BLOCH SPECTRAL FUNCTION AND FERMI-SURFACE SMEARING

Averaging over all configurations of a random alloy restores the lattice periodicity, so the averaged Green function is diagonal in the Bloch vector k. The disorder then appears as a complex self-energy Σ. The seven problems below lead from Σ to the width of the Fermi surface and to the Dingle temperature of the de Haas-van Alphen (dHvA) effect.

CONVENTIONS

• Electrons are independent, and one band of energy ε_k is treated per spin. Spin splitting is left out.
• The retarded Green function is G(k,E) = 1/(E − ε_k − Σ(E)), with E approached from the upper half plane.
• Σ depends on E but not on k. This is the single-site form.
• Γ(E) = −Im Σ(E) ≥ 0, so Γ = |Im Σ|.
• The Bloch spectral function is A(k,E) = −(1/π) Im G(k,E).
• v = |∇ε_k|/ħ is the bare velocity, taken from ε_k without Σ.
• Widths are full widths at half maximum.
• The mean free path l and the lifetime τ are defined by probabilities that decay as exp(−x/l) and exp(−t/τ).
• e is the magnitude of the electron charge, and B is the magnetic field.

PROBLEM 1. THE SUM RULE

Let Σ(z) be analytic in the upper half plane, with Im Σ ≤ 0 there, and let it stay bounded as |z| → ∞. Write A in terms of Γ and show that it integrates to 1 over E at every k.

Solution. Separating real and imaginary parts gives

A(k,E) = (1/π) Γ(E) / [(E − ε_k − Re Σ(E))² + Γ(E)²].

This is nowhere negative. For Im z > 0 the denominator of G obeys

Im(z − ε_k − Σ(z)) ≥ Im z > 0,

so it has no zero, and G is analytic in the upper half plane. Integrate G along a line just above the real axis from −R to R, and back along a large semicircle. The closed integral vanishes. On the semicircle G approaches 1/z because Σ is bounded, and that part contributes iπ as R → ∞. Hence

∫ G(k,E) dE = −iπ, and ∫ A(k,E) dE = 1.

Disorder redistributes the weight of a Bloch state in energy without changing its total. The proof allows Σ to vary with E, so A need not be a Lorentzian in E.

PROBLEM 2. THE SELF-ENERGY OF A DILUTE ALLOY

In an alloy A(1−c)B(c) the site level is 0 on A and δ on B, the sites are occupied independently, and the hopping is the same for all pairs. The coherent potential approximation (CPA) chooses Σ so that one real site, embedded in the effective medium, does not scatter on average. Find Σ to first order in c.

Solution. Let ρ(ε) be the density of states of pure A per site and spin. The medium has the site-diagonal Green function

F(E) = ∫ ρ(ε) dε / (E − ε − Σ(E)).

A site of level ε_i differs from the medium by u = ε_i − Σ. Repeated scattering on this site sums to

t = u + uFu + uFuFu + … = u/(1 − uF).

The CPA condition (1−c) t_A + c t_B = 0 therefore reads

−(1−c) Σ/(1 + ΣF) + c (δ − Σ)/(1 − (δ − Σ)F) = 0.

At c = 0 its solution is Σ = 0, so Σ is of order c. To first order the first term is −Σ. In the second term Σ may be dropped beside δ, and F becomes the function F₀ of pure A. The result is

Σ(E) = c δ/(1 − δF₀(E)).

With F₀ = R₀ − iπρ, where R₀ is its real part, the imaginary part gives

Γ = π c ρ δ² / [(1 − δR₀)² + (πρδ)²].

To lowest order in δ this is Γ = π c ρ δ², the golden-rule form.

PROBLEM 3. A HALF-FILLED MODEL BAND

Take the semicircular density of states

ρ(ε) = 2√(W² − ε²)/(πW²) for |ε| < W,

and one electron per site on both species. Find Γ at the Fermi energy to first order in c, and the size of dΣ/dE there.

Solution. The function

F₀(z) = 2[z − i√(W² − z²)]/W²

is analytic in the upper half plane and falls off as 1/z. On the real axis −Im F₀/π equals ρ. These properties identify it as the Green function of this band.

With two spins and one electron per site the band is half full, and by symmetry the Fermi energy of pure A is E = 0. Alloying moves the Fermi energy by an amount of order c. Since Σ is itself of order c, this shift changes Σ at order c², so Σ may be taken at E = 0. There F₀ = −2i/W, and

Σ(0) = c δ/(1 + 2iδ/W),
Γ = 2c δ²W/(W² + 4δ²).

For the slope, dF₀/dE = 2/W² at E = 0, so

dΣ/dE = (2cδ²/W²)/(1 + 2iδ/W)².

Its magnitude is 2cδ²/(W² + 4δ²), which equals Γ/W. Its real part is

S = 2cδ²(W² − 4δ²)/(W² + 4δ²)².

The ratio Γ/W thus controls how fast both parts of Σ vary near the Fermi energy.

PROBLEM 4. THE PROFILE ACROSS THE FERMI SURFACE

Fix E at the Fermi energy E_F. Find the width of A along the normal to the Fermi surface and relate it to l. Assume v > 0 and that ε_k is linear in k over the width of the profile.

Solution. The peak lies on the surface ε_k = E_F − Re Σ(E_F). Let κ be the distance from this surface along its outward normal, pointing towards larger ε_k. Then E_F − ε_k − Re Σ = −ħvκ, and

A(κ) = (1/π) Γ/[(ħvκ)² + Γ²].

This is a Lorentzian in κ of height 1/(πΓ). It drops to half its height at κ = ±Γ/(ħv), so its full width is

Δk = 2Γ/(ħv).

Since E is fixed, the slope of Σ(E) does not enter, and v is the bare velocity.

To find l, follow a wave at E_F along the normal. Apart from a phase factor of modulus 1, its propagator over a distance x is

g(x) = ∫ (dκ/2π) exp(iκx)/(iΓ − ħvκ).

The pole lies at κ = iΓ/(ħv), in the upper half plane. Closing the contour there for x > 0 gives

g(x) = −(i/ħv) exp(−Γx/ħv).

For x < 0 the contour closes below, where there is no pole, and g = 0. The probability |g|² decays as exp(−2Γx/ħv). Therefore

l = ħv/(2Γ), and Δk = 1/l.

The smearing of the Fermi surface is the inverse mean free path. A half width would give 1/(2l), so the convention for the width has to be quoted with the number.

PROBLEM 5. WIDTH IN ENERGY, LIFETIME AND RENORMALISATION

Now fix k and vary E near the peak. Assume that Re Σ is linear in E with slope S < 1, and that Γ is constant, over the energies that matter. Find the lifetime, and check that it gives the same l.

Solution. Let E_k solve E_k − Re Σ(E_k) = ε_k. Near E_k,

E − ε_k − Re Σ(E) = (E − E_k)/Z, with Z = 1/(1 − S).

The Green function becomes

G = Z/(E − E_k + iZΓ),

a Lorentzian in energy of full width 2ZΓ. Transformed to time, its modulus decays as exp(−ZΓt/ħ) and the probability as exp(−2ZΓt/ħ). Hence

τ = ħ/(2ZΓ).

The peak energy moves with k according to dE_k = Z dε_k, so the renormalised velocity is v* = Zv. The distance covered in one lifetime is

v*τ = Zv · ħ/(2ZΓ) = ħv/(2Γ) = l.

The factor Z cancels in l but remains in τ. Combining v* with ħ/(2Γ), or v with ħ/(2ZΓ), would leave a spurious factor Z or 1/Z in l.

PROBLEM 6. FROM Γ TO THE DINGLE TEMPERATURE

In a field B the bare levels of a closed orbit are equally spaced near the Fermi energy, at (n + 1/2)ħω with ω = eB/m, where m is the bare cyclotron mass. Assume that Σ does not depend on B, that Re Σ is linear and Γ constant over the relevant energies, and that both ħω and Γ are small compared with the height of the Fermi energy above the bottom of the ladder. Find the damping of the dHvA oscillations.

Solution. Put x = E − Re Σ(E). Each level contributes a Lorentzian of half width Γ in x, so the density of states is proportional to

D = Σₙ (1/π) Γ/[(x − (n + 1/2)ħω)² + Γ²],

where Σₙ denotes a sum over n. Far from the bottom of the ladder the sum may run over all integers. Poisson's summation formula, together with the Fourier transform exp(−Γ|q|) of a Lorentzian at wave number q = 2πp/(ħω), gives

ħω D = 1 + 2 Σₚ (−1)ᵖ exp(−2πpΓ/ħω) cos(2πpx/ħω), p = 1, 2, 3, …

The grand potential is linear in D. To leading order in the small ratios assumed above, its field derivative acts on the phase of the cosine. Harmonic p of the magnetisation therefore keeps the factor exp(−2πpΓ/ħω).

The temperature dependence shows which mass a measurement yields. Thermal averaging of cos(sE) with −∂f/∂E, where f is the Fermi function, gives the factor

πs k_BT/sinh(πs k_BT).

Since dx/dE = 1/Z, the phase rate is s = 2πp/(Zħω). The mass read from the temperature dependence is thus m* = m/Z, with cyclotron frequency ω* = eB/m* = Zω.

The Dingle temperature T_D is defined through the damping factor of the first harmonic,

R_D = exp(−2π²k_BT_D/ħω*).

Setting this equal to exp(−2πΓ/ħω) gives

T_D = ZΓ/(πk_B) = ħ/(2πk_Bτ).

For Z near 1 this becomes T_D = |Im Σ|/(πk_B). Together with Problem 4, and for the same Γ,

Δk = 1/l = 2πk_BT_D/(Zħv).

PROBLEM 7. DAMPING IN A MODEL Ag-Au ALLOY

Treat a dilute solution of Au in Ag with the model of Problem 3, where A stands for Ag and B for Au. The assumed parameters are a half bandwidth W = 5 eV, a level difference δ = 1 eV, a bare velocity v = 1.4 × 10⁶ m/s all around the orbit, and a bare cyclotron mass of 1 free-electron mass. The velocity and the mass are local data of the Fermi surface and are entered separately from W. The numbers below belong to this model.

(a) For 0.2 atomic percent Au and B = 10 T, find Γ, the smearing, T_D and R_D.
(b) Compare three compositions at the same field.
(c) A made-up Dingle plot gives T_D = 1.5 K. Find the smearing and the composition that the model assigns to it.

Solution to (a). The formula of Problem 3 gives

Γ = 2cδ²W/(W² + 4δ²) = 0.690 meV.

First check the premises. Inserted into the full CPA condition of Problem 2, the first-order Σ leaves an average t smaller than a hundredth of cδ. The slope has magnitude Γ/W = 1.4 × 10⁻⁴, and its real part gives Z − 1 = 1.0 × 10⁻⁴. Both are below one thousandth, so Z may be set to 1. The level spacing is ħω = 1.16 meV. To first order, Γ changes over one spacing by at most ħωΓ/W, which is less than a thousandth of Γ.

Here Z lies slightly above 1. This does not conflict with Problem 1: Z multiplies a Lorentzian that describes A near its peak, while the weight of A in any energy window stays at or below 1.

The mean free path and the smearing are

l = ħv/(2Γ) = 668 nm,
Δk = 1/l = 1.50 μm⁻¹.

For a circular orbit the radius in k space is mv/ħ = 12.1 nm⁻¹. The smearing is 1.2 × 10⁻⁴ of this radius, so the Fermi surface of the model remains sharp on its own scale.

The Dingle temperature is

T_D = Γ/(πk_B) = 2.55 K,

and the first harmonic is reduced by

R_D = exp(−2πΓ/ħω) = 0.0237.

A smearing below a thousandth of the orbit radius thus suppresses the oscillation by more than a factor of ten. The reason is that R_D compares Γ with the level spacing ħω, whereas the relative smearing compares Γ with the far larger energy ħv · mv/ħ = mv².

Solution to (b). Since Γ is proportional to c in the dilute limit, T_D and Δk grow in proportion to c, and l falls as 1/c.

Au (at. %) | Γ (meV) | l (nm) | T_D (K) | R_D
0.05 | 0.172 | 2670 | 0.637 | 0.392
0.1 | 0.345 | 1340 | 1.27 | 0.154
0.2 | 0.690 | 668 | 2.55 | 0.0237

Each row doubles the Au content of the row above. The exponent of R_D doubles with it, so each R_D is the square of the one before. Doubling B at fixed composition halves the exponent and replaces R_D by its square root.

The scaling of the exponent of R_D with composition and field is plotted here on a logarithmic scale for fields of 5, 10 and 20 T, with W = 5 eV, δ = 1 eV and a bare cyclotron mass of 1 free-electron mass held fixed. Each curve is a straight line that starts from R_D = 1 in pure Ag, and its slope halves when B doubles.

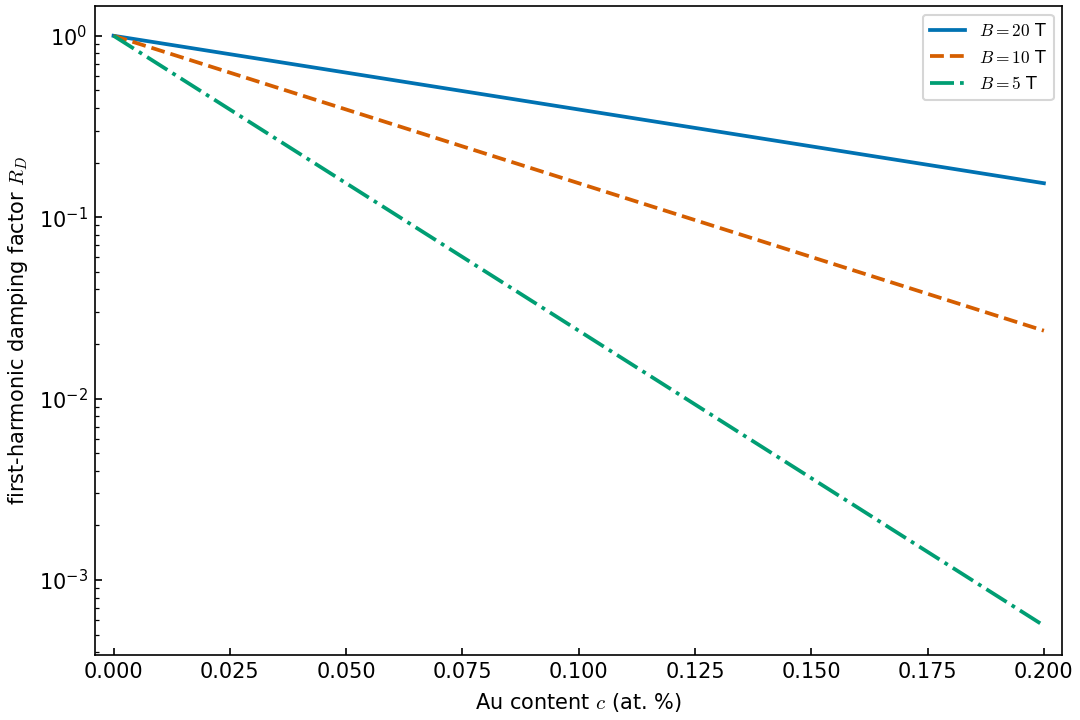

Solution to (c). With thermal and field prefactors divided out, the logarithm of the first-harmonic amplitude is linear in 1/B with slope −2π²k_BT_Dm*/(ħe). The slope and m* together give T_D. With Z = 1,

Γ = πk_BT_D = 0.406 meV,
Δk = 2πk_BT_D/(ħv) = 0.881 μm⁻¹.

This step from T_D to Δk uses v but neither W nor δ. Solving the formula of Problem 3 for the composition gives

c = Γ(W² + 4δ²)/(2δ²W) = 0.118 atomic percent Au.

This last step does depend on the assumed W and δ. The measured damping fixes Γ, the velocity converts Γ into a width in k, and the alloy model converts Γ into a composition.